\section*{Residual excitation after a ramp and endpoint smoothness}

\paragraph{Premises and conventions.}
A Hamiltonian changes during $0\le t\le T$. It is constant before and after, and continuous at both ends. Put $s=t/T$ and $\varepsilon=\hbar/T$. A prime means $d/ds$, and $H^{(k)}=d^kH/ds^k$. The Schr\"odinger equation is
\begin{equation}
i\varepsilon\,\psi'=H(s)\,\psi .
\label{eq:se}
\end{equation}
\begin{itemize}
\item $H(s)$ is a finite Hermitian matrix, independent of $T$ and infinitely differentiable on $[0,1]$. Derivatives at the ends are taken from inside the ramp.
\item The eigenvalues $E_0<E_1<\dots$ are distinct at every $s$. The gaps are $\Delta_n=E_n-E_0$.
\item The orthonormal eigenvectors $|n(s)\rangle$ are smooth and parallel transported: $\langle n|n'\rangle=0$.
\item The initial state is $|0(0)\rangle$. Wanted: $P_n=|\langle n(1)|\psi(1)\rangle|^2$ for $n\ne0$.
\item $O(\varepsilon^m)$ refers to $T\to\infty$ at a fixed path $H(s)$.
\end{itemize}
The dynamical phases are
\begin{equation}
\theta_n(s)=\frac1\varepsilon\int_0^sE_n\,d\tilde s,\qquad
\Phi_n=\theta_n(1)-\theta_0(1)=\frac1\hbar\int_0^T\Delta_n\,dt .
\end{equation}
A ramp has \emph{order} $k\ge1$ if $H',\dots,H^{(k-1)}$ vanish at both ends and $H^{(k)}$ is nonzero at one end at least. The $k$-th time derivative is then the first to jump.

\subsection*{Problem 1. Motion of the ground state}
Define the reduced resolvent
\begin{equation}
R=\sum_{n\ne0}\frac{|n\rangle\langle n|}{\Delta_n}.
\end{equation}
Solve $(H-E_0)v=b$ for a given vector $b$, and find $|0'\rangle$.

\paragraph{Solution.}
Projection on $\langle0|$ requires $\langle0|b\rangle=0$. Since $R(H-E_0)=1-|0\rangle\langle0|$, the solution is then $v=Rb+a|0\rangle$ with arbitrary $a$.

Differentiate the eigenvalue equation: $(H-E_0)|0'\rangle=-(H'-E_0')|0\rangle$. Use $R|0\rangle=0$ and $\langle0|0'\rangle=0$:
\begin{equation}
|0'\rangle=-RH'|0\rangle .
\label{eq:dzero}
\end{equation}

\subsection*{Problem 2. The adiabatic series}
Construct a formal solution $\psi=e^{-i\theta_0}\sum_{j\ge0}\varepsilon^jv_j(s)$ with $v_0=|0\rangle$ and all $v_j$ independent of $\varepsilon$.

\paragraph{Solution.}
Insert the series into \eqref{eq:se} and compare powers of $\varepsilon$:
\begin{equation}
(H-E_0)\,v_j=i\,v_{j-1}',\qquad j\ge1 .
\label{eq:hier}
\end{equation}
Split $v_j=a_j|0\rangle+w_j$ with $\langle0|w_j\rangle=0$, so that $a_0=1$ and $w_0=0$. By Problem 1, $w_j=iRv_{j-1}'$.

The next equation of the hierarchy is solvable if $\langle0|v_j'\rangle=0$. For $j=0$ this is parallel transport. For $j\ge1$ it reads $a_j'=-\langle0|w_j'\rangle=\langle0'|w_j\rangle$. Choose $a_j(0)=0$ for $j\ge1$. Then
\begin{equation}
w_j=iR\left(a_{j-1}|0'\rangle+w_{j-1}'\right),\qquad
a_j(s)=\int_0^s\langle0'|w_j\rangle\,d\tilde s .
\label{eq:rec}
\end{equation}
The gaps stay open, so every $v_j$ is smooth on $[0,1]$.

\subsection*{Problem 3. Error of the truncated series}
Let $G(s)$ be the unitary propagator of \eqref{eq:se}, with $G(0)=1$, and let $\chi_N=\sum_{j=0}^N\varepsilon^jv_j$. Bound the distance between $G(1)\chi_N(0)$ and $e^{-i\theta_0(1)}\chi_N(1)$. Deduce the adiabatic theorem.

\paragraph{Solution.}
By \eqref{eq:hier} all terms cancel in pairs, apart from the last:
\begin{equation}
i\varepsilon\chi_N'-(H-E_0)\chi_N=i\varepsilon^{N+1}v_N' .
\end{equation}
With $(G^\dagger)'=iG^\dagger H/\varepsilon$ this becomes
\begin{equation}
\left(G^\dagger e^{-i\theta_0}\chi_N\right)'=\varepsilon^N e^{-i\theta_0}G^\dagger v_N' .
\end{equation}
Integrate from $0$ to $1$ and use that $G$ preserves norms:
\begin{equation}
\left\|G(1)\chi_N(0)-e^{-i\theta_0(1)}\chi_N(1)\right\|\le\varepsilon^N\int_0^1\|v_N'\|\,ds .
\label{eq:bound}
\end{equation}
The integral does not depend on $T$. No convergence of the series is needed.

Take $N=1$, for which $\chi_1=|0\rangle+O(\varepsilon)$. The steps so far used that the level is nondegenerate, not that it is the lowest. Hence for every level
\begin{equation}
G(1)|n(0)\rangle=e^{-i\theta_n(1)}|n(1)\rangle+O(\varepsilon).
\label{eq:adi}
\end{equation}

\subsection*{Problem 4. The series at the ends}
For a ramp of order $k$, find the first nonvanishing admixture of excited states to $\chi_N$, $N\ge k$, at an end $s_e\in\{0,1\}$.

\paragraph{Solution.}
Put $x=s-s_e$. The order of the ramp gives
\begin{equation}
H'=H^{(k)}(s_e)\,\frac{x^{k-1}}{(k-1)!}+O(x^k),
\end{equation}
so $|0'\rangle=O(x^{k-1})$ by \eqref{eq:dzero}. Claim: for $1\le j\le k$,
\begin{equation}
w_j=-i^j\left[R^{j+1}H^{(k)}|0\rangle\right]_{s_e}\frac{x^{k-j}}{(k-j)!}+O(x^{k-j+1}).
\label{eq:ind}
\end{equation}
For $j=1$ this is $w_1=-iR^2H'|0\rangle$.

For the step from $j-1$ to $j\ge2$ use \eqref{eq:rec}. The term $iRw_{j-1}'$ lowers the power of $x$ by one and supplies a factor $iR$. The remainders are smooth and may be differentiated. The term with $a_{j-1}|0'\rangle$ is $O(x^{k-1})$ and joins the remainder. This proves \eqref{eq:ind}.

At $x=0$, therefore, $w_1=\dots=w_{k-1}=0$ and $w_k=-i^kR^{k+1}H^{(k)}|0\rangle$. Return to the time $t$ through $\varepsilon^kH^{(k)}=\hbar^k\,d^kH/dt^k$ and define, for $t=0$ and $t=T$,
\begin{equation}
A_n(t)=(i\hbar)^k\,\frac{\langle n|\,d^kH/dt^k\,|0\rangle}{(E_n-E_0)^{k+1}} .
\label{eq:A}
\end{equation}
Each $A_n$ is $O(\varepsilon^k)$. At either end, for $n\ne0$,
\begin{equation}
\langle n|\chi_N\rangle=-A_n+O(\varepsilon^{k+1}).
\label{eq:ends}
\end{equation}

\subsection*{Problem 5. The residual excitation}
Find $P_n$ to leading order, together with the order of the remainder.

\paragraph{Solution.}
Take $N=k+1$. Since $a_j(0)=0$ for $j\ge1$, equation \eqref{eq:ends} decomposes the initial state as
\begin{equation}
|0(0)\rangle=\chi_N(0)+\sum_{m\ne0}A_m(0)\,|m(0)\rangle+O(\varepsilon^{k+1}).
\end{equation}
Apply $G(1)$. The first term evolves by \eqref{eq:bound}, with error $O(\varepsilon^{k+1})$. Each term of the sum evolves by \eqref{eq:adi}; its error is $O(\varepsilon)$ times $A_m(0)$, again $O(\varepsilon^{k+1})$. Thus
\begin{equation}
\psi(1)=e^{-i\theta_0(1)}\chi_N(1)+\sum_{m\ne0}A_m(0)\,e^{-i\theta_m(1)}|m(1)\rangle+O(\varepsilon^{k+1}).
\end{equation}
Project on $\langle n(1)|$ and use \eqref{eq:ends} at the final end:
\begin{equation}
\langle n(1)|\psi(1)\rangle=e^{-i\theta_n(1)}\left[A_n(0)-A_n(T)\,e^{i\Phi_n}\right]+O(\varepsilon^{k+1}).
\end{equation}
The bracket is $O(\varepsilon^k)$. Squaring gives
\begin{equation}
\boxed{P_n=\left|A_n(0)-A_n(T)\,e^{i\Phi_n}\right|^2+O(T^{-2k-1})}
\label{eq:main}
\end{equation}
under the premises listed at the start. Each end contributes one amplitude. The interior of the ramp sets their relative phase.

\subsection*{Problem 6. Power law, oscillation, geometric phase}
(a) Display the dependence of \eqref{eq:main} on $T$. (b) Treat ramps that are smoother at one end or at both. (c) Rewrite the result for eigenvectors with arbitrary smooth phases.

\paragraph{Solution.}
(a) Write $A_n(0)=\varepsilon^k\alpha_{\rm i}$ and $A_n(T)=\varepsilon^k\alpha_{\rm f}$. The coefficients and the angle $\delta=\arg\alpha_{\rm f}-\arg\alpha_{\rm i}$ do not depend on $T$. With the mean gap $\bar\Delta_n=\int_0^1\Delta_n\,ds$, the leading term is
\begin{equation}
\left(\frac{\hbar}{T}\right)^{2k}\left[|\alpha_{\rm i}|^2+|\alpha_{\rm f}|^2-2|\alpha_{\rm i}\alpha_{\rm f}|\cos\left(\frac{\bar\Delta_nT}{\hbar}+\delta\right)\right].
\end{equation}
It moves between the envelopes $(\hbar/T)^{2k}(|\alpha_{\rm i}|\pm|\alpha_{\rm f}|)^2$. The bracket has the period $2\pi\hbar/\bar\Delta_n$ in $T$.

(b) If $H^{(k)}$ vanishes at one end, that amplitude is zero. The other end still gives $T^{-2k}$, provided its matrix element is nonzero, and the leading term does not oscillate. The rougher end sets the power.

If all derivatives of $H$ vanish at both ends, Problems 4 and 5 go through for every $k$ with $A_n=0$. Then $P_n$ falls faster than any power of $1/T$.

(c) Let $|\tilde n\rangle$ be any smooth normalized eigenvectors. The parallel transported ones are
\begin{equation}
|n\rangle=e^{i\gamma_n}|\tilde n\rangle,\qquad
\gamma_n(s)=i\int_0^s\langle\tilde n|\tilde n'\rangle\,d\tilde s .
\end{equation}
The matrix element in \eqref{eq:A} equals $e^{i(\gamma_0-\gamma_n)}$ times the one formed with $|\tilde n\rangle$ and $|\tilde0\rangle$. So \eqref{eq:main} holds with the new vectors after the replacement
\begin{equation}
\Phi_n\to\Phi_n+\gamma_0(1)-\gamma_n(1).
\end{equation}
For a closed path and single-valued $|\tilde n\rangle$, the added terms are a difference of Berry phases. They are independent of $T$ and shift the oscillation without changing its period. Real normalized eigenvectors have $\gamma_n=0$.

\subsection*{Problem 7. The Hubbard dimer}
Two electrons of opposite spin occupy two sites, with fixed hopping $J>0$ and on-site interaction $U(t)\ge0$:
\begin{equation}
H=-J\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U(t)\sum_{l=1,2}n_{l\uparrow}n_{l\downarrow}.
\end{equation}
The system starts in the ground state at $U=0$. Reduce the dynamics to two levels and find $A_1$.

\paragraph{Solution.}
Let $|lm\rangle=c_{l\uparrow}^\dagger c_{m\downarrow}^\dagger|{\rm vac}\rangle$ and
\begin{equation}
|S\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad
|D\rangle=\frac{|11\rangle+|22\rangle}{\sqrt2}.
\end{equation}
Hopping changes one site index with amplitude $-J$. It sends $|S\rangle$ to $-2J|D\rangle$ and $|D\rangle$ to $-2J|S\rangle$. The interaction gives $0$ on $|S\rangle$ and $U$ on $|D\rangle$. The span of the two states is thus invariant for every $U$.

At $U=0$ both electrons occupy the bonding orbital. This state is $(|S\rangle+|D\rangle)/\sqrt2$, so the evolution stays in the block
\begin{equation}
H=\begin{pmatrix}0&-2J\\-2J&U\end{pmatrix},\qquad
E_{0,1}=\frac{U\mp\Delta}{2},\qquad \Delta=\sqrt{U^2+16J^2}.
\label{eq:block}
\end{equation}
The gap is at least $4J$, so the levels of the block stay distinct. With $\cos2\beta=U/\Delta$ and $\sin2\beta=4J/\Delta$, the eigenvectors are
\begin{equation}
|0\rangle=\cos\beta\,|S\rangle+\sin\beta\,|D\rangle,\qquad
|1\rangle=-\sin\beta\,|S\rangle+\cos\beta\,|D\rangle .
\end{equation}
They are real, hence parallel transported. Since $\partial H/\partial U=|D\rangle\langle D|$, the coupling is $\langle1|\partial H/\partial U|0\rangle=\sin\beta\cos\beta=2J/\Delta$. Equation \eqref{eq:A} becomes
\begin{equation}
A_1=(i\hbar)^k\,\frac{2J}{\Delta^{k+2}}\,\frac{d^kU}{dt^k}.
\label{eq:Adimer}
\end{equation}

\subsection*{Problem 8. Switching on the interaction}
Let $U=U_{\rm f}f_k(s)$ with $U_{\rm f}>0$, $f_k(0)=0$ and
\begin{equation}
f_k'(s)=\frac{(2k-1)!}{[(k-1)!]^2}\,s^{k-1}(1-s)^{k-1}.
\end{equation}
Find $P_1$ in terms of $u=U_{\rm f}/4J$ and $\tau=4JT/\hbar$.

\paragraph{Solution.}
Euler's beta integral gives $f_k(1)=1$. The first three ramps are
\begin{equation}
f_1=s,\qquad f_2=3s^2-2s^3,\qquad f_3=10s^3-15s^4+6s^5 .
\end{equation}
The slope $f_k'$ has a zero of order $k-1$ at each end, so the ramp has order $k$, with
\begin{equation}
f_k^{(k)}(0)=C_k=\frac{(2k-1)!}{(k-1)!},\qquad f_k^{(k)}(1)=(-1)^{k-1}C_k .
\end{equation}
The gap grows from $4J$ to $4J\sqrt{1+u^2}$. Equation \eqref{eq:Adimer} gives
\begin{equation}
A_1(0)=\frac{i^k\,uC_k}{2\tau^k},\qquad
A_1(T)=(-1)^{k-1}r_k\,A_1(0),\qquad r_k=(1+u^2)^{-(k+2)/2}.
\end{equation}
The phase is $\Phi_1=\bar d_k\tau$, where $\bar d_k=\int_0^1\sqrt{1+u^2f_k^2}\,ds$. Insert these into \eqref{eq:main}:
\begin{equation}
\boxed{P_1=\frac{u^2C_k^2}{4\tau^{2k}}\left[1+r_k^2+2(-1)^kr_k\cos(\bar d_k\tau)\right]+O(\tau^{-2k-1})}
\label{eq:Pdimer}
\end{equation}
Because $r_k<1$, the start of the ramp gives the larger amplitude. The bracket is at least $(1-r_k)^2>0$, so no choice of $T$ cancels the leading term.

\subsection*{Problem 9. The linear ramp in closed form}
Solve \eqref{eq:se} for $k=1$ and compare with \eqref{eq:Pdimer}. Take the dimer as a model of a semiconductor double quantum dot, with the assumed parameters $J=0.05$~meV and $U_{\rm f}=0.2$~meV. All numbers below belong to this model.

\paragraph{Solution.}
Write $\psi=p|S\rangle+q|D\rangle$, with $p(0)=q(0)=1/\sqrt2$. From \eqref{eq:block},
\begin{equation}
ip'=-\frac\tau2\,q,\qquad iq'=-\frac\tau2\,p+\tau us\,q .
\end{equation}
Eliminating $q$ gives $p''+i\tau us\,p'+\tau^2p/4=0$. Substitute $z=-i\tau us^2/2$ and $\nu=-i\tau/(8u)$ to obtain Kummer's equation,
\begin{equation}
z\,\frac{d^2p}{dz^2}+\left(\frac12-z\right)\frac{dp}{dz}-\nu p=0 .
\end{equation}
Let $M={}_1F_1$. The solutions even and odd in $s$ are $M(\nu,\frac12,z)$ and $sM(\nu+\frac12,\frac32,z)$. The initial values and $q=-2ip'/\tau$ fix
\begin{align}
\sqrt2\,p&=M\left(\nu,\tfrac12,z\right)+\frac{i\tau s}{2}\,M\left(\nu+\tfrac12,\tfrac32,z\right),\\
\sqrt2\,q&=M\left(\nu+\tfrac12,\tfrac12,z\right)+\frac{i\tau s}{2}\,M\left(\nu+1,\tfrac32,z\right).
\end{align}
With $\beta_{\rm f}$ the mixing angle at $U_{\rm f}$,
\begin{equation}
P_1=\left|q(1)\cos\beta_{\rm f}-p(1)\sin\beta_{\rm f}\right|^2 .
\label{eq:closed}
\end{equation}
For the leading term of \eqref{eq:Pdimer} use $C_1=1$ and
\begin{equation}
\bar d_1=\frac12\left(\sqrt{1+u^2}+\frac{\operatorname{arsinh}u}{u}\right).
\end{equation}
The model has $u=1.0$ and $\hbar/4J=3.29$~ps.
\begin{center}
\begin{tabular}{ccccc}
$T$ (ps) & $\tau$ & closed form \eqref{eq:closed} & leading term & ratio\\ \hline
$100$ & $30.4$ & $4.90 \times 10^{-4}$ & $4.86 \times 10^{-4}$ & $1.0067$\\
$200$ & $60.8$ & $3.74 \times 10^{-5}$ & $3.77 \times 10^{-5}$ & $0.9926$\\
$400$ & $122$ & $1.55 \times 10^{-5}$ & $1.55 \times 10^{-5}$ & $0.9957$\\
$800$ & $243$ & $7.24 \times 10^{-6}$ & $7.24 \times 10^{-6}$ & $0.9993$
\end{tabular}
\end{center}
In each row the ratio differs from $1$ by less than $2/\tau$.

The plot below shows the closed form and the leading term of $P_1$ against the duration $T$ of the linear ramp, for $J=0.05$~meV and $U_{\rm f}=0.2$~meV. The amplitudes from the two ends interfere, so the leading term oscillates with a period of 18.0~ps between the envelopes $[u(1\pm r_1)/(2\tau)]^2$, which both fall as $T^{-2}$. The closed form follows this oscillation, and the agreement improves as the ramp gets longer.

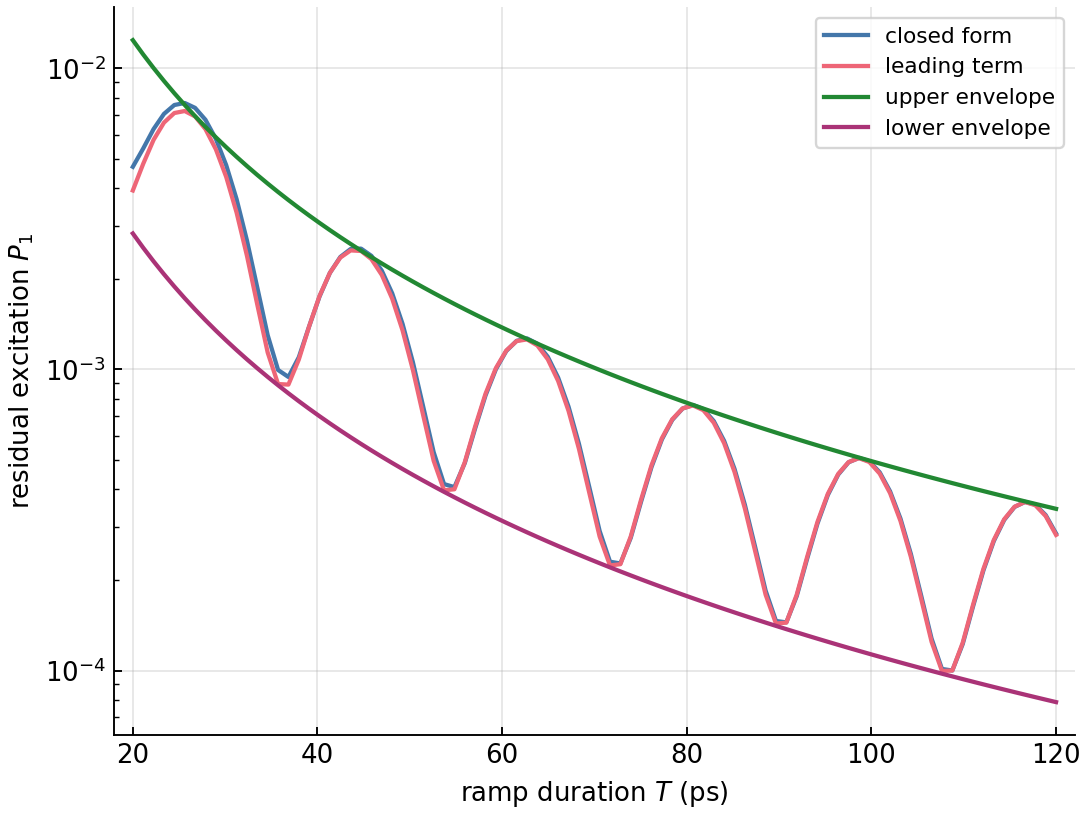

\subsection*{Problem 10. Time needed to reach the interacting ground state}
For the same model and $k=1,2,3$, find the oscillation period in $T$. Find also the duration $T_k^*$ at which the upper envelope of the leading term equals $P_*=1 \times 10^{-8}$.

\paragraph{Solution.}
By \eqref{eq:Pdimer} the period is $2\pi\hbar/(4J\bar d_k)$, and the upper envelope is $[uC_k(1+r_k)/(2\tau^k)]^2$. Equating the envelope to $P_*$ gives
\begin{equation}
T_k^*=\frac{\hbar}{4J}\left[\frac{uC_k(1+r_k)}{2\sqrt{P_*}}\right]^{1/k}.
\end{equation}
The mean gaps $\bar d_2$ and $\bar d_3$ are obtained by quadrature.
\begin{center}
\begin{tabular}{ccccccc}
$k$ & decay of $P_1$ & $C_k$ & $r_k$ & $\bar d_k$ & period (ps) & $T_k^*$ (ns)\\ \hline
1 & $T^{-2}$ & 1 & $0.354$ & $1.148$ & $18.0$ & $22.3$\\
2 & $T^{-4}$ & 6 & $0.250$ & $1.161$ & $17.8$ & $0.637$\\
3 & $T^{-6}$ & 60 & $0.177$ & $1.169$ & $17.7$ & $0.233$
\end{tabular}
\end{center}
For $T>T_k^*$ the leading term stays below $P_*$, whatever the phase. The required duration scales as $P_*^{-1/(2k)}$. At the given target, the cubic ramp, with continuous $dU/dt$, is shorter than the linear ramp by a factor $34.9$. The quintic ramp, with $d^2U/dt^2$ continuous as well, is shorter than the linear ramp by a factor $95.8$.